# The atomic charge gap with Hund coupling and the Janus effect

**What is assumed about the atom.** An atom has $M$ degenerate orbitals $m$, with $M=3$ for a $t_{2g}$ shell, and $\hbar=1$. Its interaction has the Kanamori form, with intraorbital repulsion $U$, Hund coupling $J\ge0$ and interorbital repulsion $U-2J$:

$$
\begin{aligned}
H={}&U\sum_m n_{m\uparrow}n_{m\downarrow}+(U-2J)\sum_{m\ne m'}n_{m\uparrow}n_{m'\downarrow}+(U-3J)\sum_{m<m',\sigma}n_{m\sigma}n_{m'\sigma}\\
&-J\sum_{m\ne m'}c^\dagger_{m\uparrow}c_{m\downarrow}c^\dagger_{m'\downarrow}c_{m'\uparrow}+J\sum_{m\ne m'}c^\dagger_{m\uparrow}c^\dagger_{m\downarrow}c_{m'\downarrow}c_{m'\uparrow}.
\end{aligned}\tag{1}
$$

We take $U\ge3J$ throughout. Let $E(k)$ be the lowest energy with $k$ electrons. Moving one electron between two atoms that each hold $N$ costs the charge gap

$$\Delta_N=E(N+1)+E(N-1)-2E(N).$$

A one-electron level adds a term linear in $k$ to $E(k)$ and drops out of $\Delta_N$, so we set it to zero.

## The atom

**How spin and orbital momentum enter.** Equation (1) is the second-quantized form of $\sum_{i<j}v_{ij}$, with the pair interaction

$$v=U-2J+JP+JQ.\tag{2}$$

Here $P|mm'\rangle=|m'm\rangle$ exchanges the orbitals of two electrons, and $Q=\sum_{m,m'}|mm\rangle\langle m'm'|$. The matrix elements confirm this: $v$ has the diagonal element $U$ within one orbital, the diagonal element $U-2J$ between different orbitals, and the element $J$ for both exchange and pair transfer.

For $M=3$ define an effective angular momentum $l=1$ by $(l_\alpha)_{mm'}=-i\epsilon_{\alpha mm'}$. Contracting two Levi-Civita symbols gives $\mathbf l_1\cdot\mathbf l_2=P-Q$. The spin exchange operator is $\tfrac12+2\,\mathbf s_1\cdot\mathbf s_2$, and exchanging both spin and orbital changes the sign of a fermion state. Hence $P=-\tfrac12-2\,\mathbf s_1\cdot\mathbf s_2$ on such states. Eliminating first $Q$ and then $P$ gives

$$v=U-3J-4J\,\mathbf s_1\cdot\mathbf s_2-J\,\mathbf l_1\cdot\mathbf l_2 .$$

**Where the coefficient 5/2 comes from.** Let $\hat N$, $\mathbf S$ and $\mathbf L$ be the total number, spin and effective orbital momentum. There are $\hat N(\hat N-1)/2$ pairs, and

$$\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=\tfrac12\left(\mathbf S^2-\tfrac34\hat N\right),\qquad \sum_{i<j}\mathbf l_i\cdot\mathbf l_j=\tfrac12\left(\mathbf L^2-2\hat N\right).$$

Summing $v$ over the pairs therefore yields

$$H=(U-3J)\frac{\hat N(\hat N-1)}2-2J\,\mathbf S^2-\frac J2\,\mathbf L^2+\frac52J\hat N.\tag{3}$$

The last term, $\tfrac32J\hat N+J\hat N$, removes the one-electron parts of $\mathbf S^2$ and $\mathbf L^2$, so that a single electron has no interaction energy.

**Which multiplets exist.** Two $l=1$ electrons have an antisymmetric orbital state with $L=1$ and symmetric ones with $L=0,2$. The Pauli principle then allows ${}^3P$, ${}^1D$ and ${}^1S$, in the notation ${}^{2S+1}L$.

Three electrons have 20 states. The one fully antisymmetric orbital state carries $S=\tfrac32$ and gives ${}^4S$. The remaining 16 states are doublets. At $S_z=\tfrac12$ there is one determinant with $L_z=2$ and there are two with $L_z=1$, which identifies ${}^2D$ and ${}^2P$.

The particle–hole map $c\leftrightarrow c^\dagger$ preserves $\mathbf S^2$ and $\mathbf L^2$ and sends $k$ to $6-k$, which supplies the other sectors. Equation (3) gives the energies of all 13 multiplets $\Gamma$. Their degeneracies $g_\Gamma=(2S+1)(2L+1)$ stand in parentheses.

| $k$ | Ground multiplet | $E(k)$ | Excited multiplets |
|---|---|---|---|
| 0 | ${}^1S$ (1) | $0$ | none |
| 1 | ${}^2P$ (6) | $0$ | none |
| 2 | ${}^3P$ (9) | $U-3J$ | ${}^1D$ (5): $U-J$; ${}^1S$ (1): $U+2J$ |
| 3 | ${}^4S$ (4) | $3U-9J$ | ${}^2D$ (10): $3U-6J$; ${}^2P$ (6): $3U-4J$ |
| 4 | ${}^3P$ (9) | $6U-13J$ | ${}^1D$ (5): $6U-11J$; ${}^1S$ (1): $6U-8J$ |
| 5 | ${}^2P$ (6) | $10U-20J$ | none |
| 6 | ${}^1S$ (1) | $15U-30J$ | none |

At $J=0$ each sector is a single level of degeneracy $\binom6k$. A positive $J$ cuts the ground degeneracy from 15 to 9 at $k=2,4$ and from 20 to 4 at $k=3$. At $k=1,5$ it remains 6.

**Why half filling stands apart.** Second differences of the third column give

$$\Delta_3=U+2J,\qquad \Delta_1=\Delta_2=\Delta_4=\Delta_5=U-3J.\tag{4}$$

Up to three electrons can occupy different orbitals with parallel spins, and each pair then costs $U-3J$. The fourth electron must enter an occupied orbital with opposite spin. Accordingly $E(4)$ exceeds $6(U-3J)$ by $5J$, and this excess turns $U-3J$ into $U+2J$.

**The same step for $M$ orbitals.** In (2), $P\ge-1$ and $Q\ge0$, so $v\ge U-3J$. Fully spin-polarized states have antisymmetric orbital parts and reach this bound. Thus $E(k)=(U-3J)k(k-1)/2$ for $k\le M$.

Under the particle–hole map the last two sums of (1) are unchanged, while $n\to1-n$ in the others. This sends $H$ to $H+A(M-\hat N)$, where $A$ is the sum of the density couplings of one spin orbital to all the others:

$$A=U+(M-1)(U-2J)+(M-1)(U-3J).$$

It follows that $E(2M-k)=E(k)+A(M-k)$. The gap is therefore $U-3J$ on both sides of half filling, and at half filling

$$\Delta_M=A-2(M-1)(U-3J)=U+(M-1)J.$$

## From the atom to the lattice

**What must be added to speak of a transition.** Place $t_{2g}$ atoms on a lattice at zero temperature, with an integer filling $N$ between 1 and 5. The hopping conserves spin and orbital and is the same for all three orbitals. We assume a flat density of states $1/(2D)$ per spin orbital on $-D<\xi<D$, and we admit no magnetic, orbital or other order. With $n=N/6$, the uncorrelated kinetic energy per site is $-K$, where

$$K=-6\int_{-D}^{D(2n-1)}\frac{\xi\,d\xi}{2D}=\frac D6N(6-N).$$

The band is symmetric, so fillings $N$ and $6-N$ are equivalent.

We treat the interaction in the rotationally invariant Gutzwiller approximation, whose rules are a premise of all the lattice results below. A Hermitian amplitude matrix $\phi$ acts on the atomic states, and $\phi^2$ is the local density matrix. Hopping is multiplied by the quasiparticle weight

$$Z=R^2,\qquad R=\frac{\operatorname{Tr}(\phi\,c_a^\dagger\,\phi\,c_a)}{\sqrt{n(1-n)}},$$

where $a$ is any of the six spin orbitals. The energy $\mathcal E=-KZ+\operatorname{Tr}(\phi^2H)$ is minimized at fixed filling.

**Why 13 amplitudes suffice.** Without order, $\phi$ commutes with $\hat N$, $\mathbf S$ and $\mathbf L$. Each set $(k,S,L)$ occurs once, so Schur's lemma gives $\phi=\sum_\Gamma x_\Gamma\Pi_\Gamma/\sqrt{g_\Gamma}$, with $\Pi_\Gamma$ the projector on a multiplet. The probabilities $p_\Gamma=x_\Gamma^2$ obey $\sum p_\Gamma=1$ and $\sum k_\Gamma p_\Gamma=N$.

For $\Gamma$ in sector $k$ and $\Gamma'$ in sector $k-1$, define a link by

$$w_{\Gamma\Gamma'}=\sum_a\operatorname{Tr}(\Pi_\Gamma c_a^\dagger\Pi_{\Gamma'}c_a),\qquad t_{\Gamma\Gamma'}=\frac{w_{\Gamma\Gamma'}}{\sqrt{g_\Gamma g_{\Gamma'}}}.$$

Averaging $R$ over $a$ gives

$$Z=\frac{Y^2}{N(6-N)},\qquad Y=\sum_{\rm links}t_{\Gamma\Gamma'}\,x_\Gamma x_{\Gamma'}.$$

Each $w$ is a sum of squared matrix elements, so we can choose all $x_\Gamma\ge0$. Put $\mu=[E(N+1)-E(N-1)]/2$ and define the cost of a multiplet as $\omega_\Gamma=E_\Gamma-E(N)-\mu(k_\Gamma-N)$. The term in $\mu$ averages to zero, and

$$\mathcal E-E(N)=-\frac D6Y^2+\sum_\Gamma p_\Gamma\,\omega_\Gamma.\tag{5}$$

A minimum with $Y>0$ is a metal. A minimum with $Y=0$ is the Mott insulator.

**How to find the links without wave functions.** The identities $\sum_ac_a^\dagger c_a=\hat N$ and $\sum_ac_ac_a^\dagger=6-\hat N$ give two sum rules:

$$\sum_{\Gamma'}w_{\Gamma\Gamma'}=k\,g_\Gamma,\qquad\sum_\Gamma w_{\Gamma\Gamma'}=(7-k)\,g_{\Gamma'}.\tag{6}$$

The first fixes $w=6$ for $k=1$, and $w=18,10,2$ for ${}^3P,{}^1D,{}^1S$ at $k=2$.

For $k=3$, the addition rules for spin and orbital momentum forbid links from ${}^4S$ to the singlets and from ${}^2D$ to ${}^1S$. Furthermore, $w_{\Gamma\Gamma'}/(3g_\Gamma)$ is the probability that the pair left after removing one electron is in $\Gamma'$. If that pair is a triplet with probability $f$, then $\langle\mathbf s_1\cdot\mathbf s_2\rangle=f-\tfrac34$ and $S(S+1)=\tfrac94+6(f-\tfrac34)$. Both doublets therefore have $f=\tfrac12$, and (6) fixes the remaining entries:

| $w$ | ${}^3P$ | ${}^1D$ | ${}^1S$ |
|---|---|---|---|
| ${}^4S$ | 12 | 0 | 0 |
| ${}^2D$ | 15 | 15 | 0 |
| ${}^2P$ | 9 | 5 | 4 |

The links for $k=4,5,6$ are the particle–hole images of those for $k=3,2,1$.

The Cauchy–Schwarz inequality applied to all links, together with (6), gives $Y^2\le N(6-N)$, that is, $Z\le1$. Equality holds for the uncorrelated probabilities $p_\Gamma=g_\Gamma n^k(1-n)^{6-k}$.

## The critical interaction

**A gap large enough for an insulator.** Let $p_k$ be the total probability of sector $k$. At fixed filling the mean excess and the mean deficit of electrons are equal:

$$\rho=\sum_{k>N}(k-N)p_k=\sum_{k<N}(N-k)p_k.$$

For $U\ge3J$ no gap in (4) is negative, so $E(k)$ is convex. Hence $\omega_\Gamma\ge\Delta_N|k_\Gamma-N|/2$, and the last term of (5) is at least $\Delta_N\rho$.

For the kinetic term, apply Cauchy–Schwarz and (6) to the links between each pair of adjacent sectors:

$$Y\le\sum_{k=1}^6\sqrt{k(7-k)\,p_k\,p_{k-1}}.$$

For $k=N+q$ with $q\ge1$ we have $k\le q(N+1)$ and $7-k\le6-N$. The terms with $k>N$ thus sum to at most

$$\sqrt{(N+1)(6-N)}\sum_{q\ge1}\sqrt{q\,p_{N+q}}\,\sqrt{p_{N+q-1}}\le\sqrt{(N+1)(6-N)\,\rho},$$

by Cauchy–Schwarz once more. The particle–hole image of this step bounds the other terms by $\sqrt{N(7-N)\rho}$. Therefore

$$\mathcal E-E(N)\ge(\Delta_N-W_0)\,\rho,\qquad W_0=\frac D6\left[\sqrt{(N+1)(6-N)}+\sqrt{N(7-N)}\right]^2.\tag{7}$$

For $\Delta_N>W_0$ the minimum has $\rho=0$ and hence $Y=0$: the system is insulating.

**A gap small enough for a metal.** As a trial state, give probability $\rho$ to each of the ground multiplets with $N\pm1$ electrons and $1-2\rho$ to that with $N$. With $t_\pm$ the two links involved, $Y=(t_++t_-)\sqrt{\rho(1-2\rho)}$, and

$$\mathcal E-E(N)=(\Delta_N-W_g)\,\rho+2W_g\rho^2,\qquad W_g=\frac D6(t_++t_-)^2.\tag{8}$$

For $\Delta_N<W_g$ this is negative at small $\rho$. States with $Y=0$ have $\mathcal E\ge E(N)$, so the minimum is a metal.

**Where the degeneracy enters.** At $J=0$ the trial state may use whole sectors in place of ground multiplets. Equation (6) then gives $t^2=k(7-k)$, which is $6,10,12$ for $k=1,2,3$. With these links (8) contains $W_0$ in place of $W_g$, the two conditions meet, and the critical interaction is $U_c(0)=W_0$.

For $J>0$ the links between ground multiplets have $t^2=6,6,4$ instead. Removing states from the ground level has reduced the kinetic energy that a charge fluctuation within these levels can gain:

| $N$ | Ground degeneracy | $W_0/D$ | $W_g/D$ | $W_g/W_0$ |
|---|---|---|---|---|
| 1, 5 | $6\to6$ | 5.25 | $4$ | 0.762 |
| 2, 4 | $15\to9$ | 7.32 | 3.30 | 0.451 |
| 3 | $20\to4$ | $8$ | $8/3$ | $1/3$ |

**In which direction the threshold moves.** At fixed amplitudes, (5) grows with $U$ at the rate $\tfrac12\sum_kp_k(k-N)^2$. An insulator therefore stays insulating as $U$ increases, and there is at most one threshold $U_c(J)$.

At half filling, (4) and (7) make the system insulating for

$$U>8D-2J\qquad(N=3).\tag{9}$$

Hund coupling thus lowers the threshold by at least $2J$. For $5J>8D$ the entire range $U\ge3J$ is insulating.

At the other fillings, (4), (7) and (8) give

$$W_g+3J\le U_c(J)\le W_0+3J\qquad(N\ne3).\tag{10}$$

The threshold is raised once $J>(W_0-W_g)/3$. This condition reads $J/D>$ 0.416 for $N=1,5$ and $J/D>$ 1.34 for $N=2,4$. For smaller $J$ these bounds leave the sign of the shift open, because the smaller gap competes with the weaker links.

The bounds on $U_c(J)$ move in opposite directions as $J$ grows: the upper bound (9) for $N=3$ falls, while the two bounds (10) for $N=2,4$ rise together. They are plotted in units of $D$, with the system insulating above its upper bound and, for $N=2,4$, metallic below the lower one. That lower bound crosses the horizontal line $U_c(0)$ at $J/D=$ 1.34, beyond which the threshold is certain to be raised.

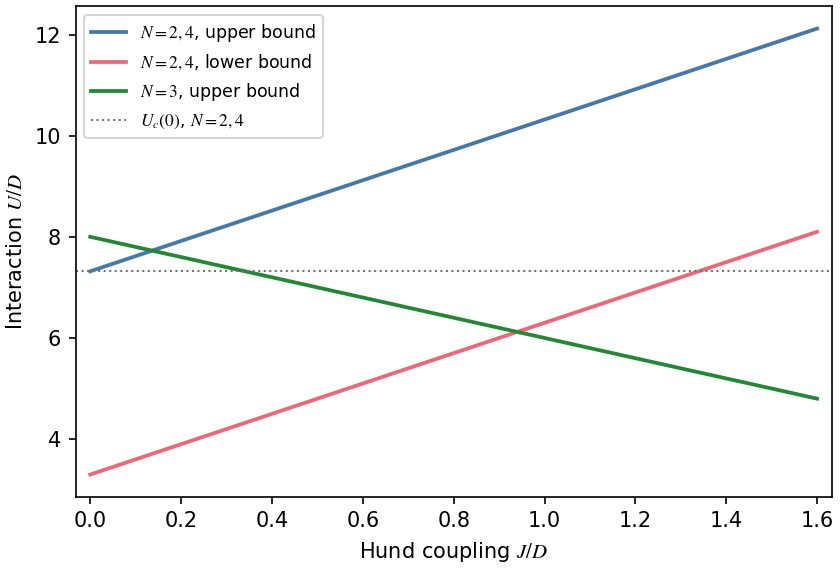

If instead the ratio $\eta=J/U<\tfrac13$ is held fixed, the metal persists at least up to $U=W_g/(1-3\eta)$. For $N=2,4$ this exceeds $U_c(0)$ when $\eta>$ 0.183.

## The quasiparticle weight

**Why a small gap does not imply a large $Z$.** Take $N=2$ and increase $J$ at fixed $\Delta_2=U-3J$. The multiplet table can be written as

$$E_\Gamma=\Delta_2\frac{k(k-1)}2+Je_\Gamma.$$

Here $e_\Gamma=0$ for the four ground multiplets with $k\le3$, and $e_\Gamma\ge2$ for the other nine. At the minimum $\mathcal E\le E(2)$ and $Z\le1$, so those nine have a total probability of at most $K/(2J)$. As $J\to\infty$ four amplitudes remain, labeled by $k$:

$$Y=\sqrt6\,x_0x_1+\sqrt6\,x_1x_2+2\,x_2x_3.$$

This is half the quadratic form of a tridiagonal matrix with characteristic equation $\lambda^4-16\lambda^2+24=0$. Its largest root has $\lambda^2=8+2\sqrt{10}$. Since $Y\le\lambda/2$ and $Z=Y^2/8$,

$$Z\le\frac{4+\sqrt{10}}{16}\qquad(N=2,4;\ J\to\infty).\tag{11}$$

The ceiling is 0.448, and it holds even at zero charge gap, where $J=0$ gives $Z=1$. At $N=1,5$ the same argument has $Z=Y^2/5$ and gives the higher ceiling 0.716.

Equations (10) and (11) are the two faces of the Janus effect at $N=2,4$. A strong Hund coupling moves the Mott transition to larger $U$, and it suppresses the quasiparticle weight of the metal that survives. Equation (11) compares systems of equal gap. A comparison at equal $U$ requires the minimum of (5).

**How to minimize at given $U$ and $J$.** Collect the links in a symmetric $13\times13$ matrix $T$, so that $Y=\tfrac12x^{\mathsf T}Tx$, and the costs in a diagonal matrix $\omega$. The identity $-Y^2=\min_y(y^2-2yY)$ makes (5) quadratic in $x$. With a multiplier $\nu$ for the filling,

$$\min\mathcal E-E(N)=\min_{y\ge0}\,\max_\nu\left\{\frac D6y^2+\lambda_0\!\left[\omega-\nu(\hat N-N)-\frac{Dy}6T\right]\right\},\tag{12}$$

where $\lambda_0$ denotes the lowest eigenvalue. For $y>0$ its eigenvector is unique and positive by the Perron–Frobenius theorem. By the Hellmann–Feynman theorem, stationarity in $\nu$ fixes the filling and stationarity in $y$ gives $y=Y$.

**A second test for the insulator at half filling.** For $N=3$ let $\Pi_o$ project on odd $k$, and define

$$C=\omega+\frac{3D}2\Pi_o-\frac D2T.\tag{13}$$

Form $x'$ from $x$ by multiplying its odd-$k$ components by $Y/3$, which is at most 1. Each link joins an odd to an even sector, so $x'^{\mathsf T}Tx'=2Y^2/3$. Using $\omega\ge0$ and $x'^{\mathsf T}\Pi_ox'\le Y^2/9$, we obtain

$$x'^{\mathsf T}Cx'\le\sum_\Gamma p_\Gamma\omega_\Gamma+\frac D6Y^2-\frac D3Y^2=\mathcal E-E(3).$$

If $C$ is positive definite, every state with $Y>0$ lies above $E(3)$, and the system is insulating.

## A $d^3$ model for SrMnO₃

Represent the $d^3$ configuration of SrMnO₃ by three electrons in the $t_{2g}$ model above, with the $e_g$ and oxygen orbitals omitted. Assume $D=$ 1 eV, $U=$ 4 eV and $J=$ 0.8 eV. The results belong to this model with these assumed parameters.

Without Hund coupling the gap would be 4 eV, below $U_c(0)=$ 8 eV, and the half-filled system would be a metal. With Hund coupling the ground multiplet is ${}^4S$ and the gap is $\Delta_3=$ 5.60 eV. This lies between $W_g=$ 2.67 eV and $W_0$, so (7) and (8) do not decide the state. The lowest eigenvalue of (13) is 0.298 eV, which is positive. Hund coupling therefore makes the $d^3$ model a Mott insulator, with $Z=0$.

With one electron fewer and the same parameters, the gap is $\Delta_2=$ 1.60 eV. This is below $W_g=$ 3.30 eV, so the system is a metal. Numerical solution of (12) gives $Z=$ 0.562 at $J=0$ and the smaller value $Z=$ 0.486 at the assumed $J$, both at the same $U$. Yet at the fixed ratio $J/U=$ 0.20 this metal persists at least up to $U=$ 8.25 eV, beyond its threshold $U_c(0)=$ 7.32 eV without Hund coupling. At the assumed $U$, the coupling that localizes three electrons thus lowers the quasiparticle weight of two. When $J$ instead grows with $U$ at the fixed ratio $J/U=$ 0.20, the metallic range of two electrons is extended.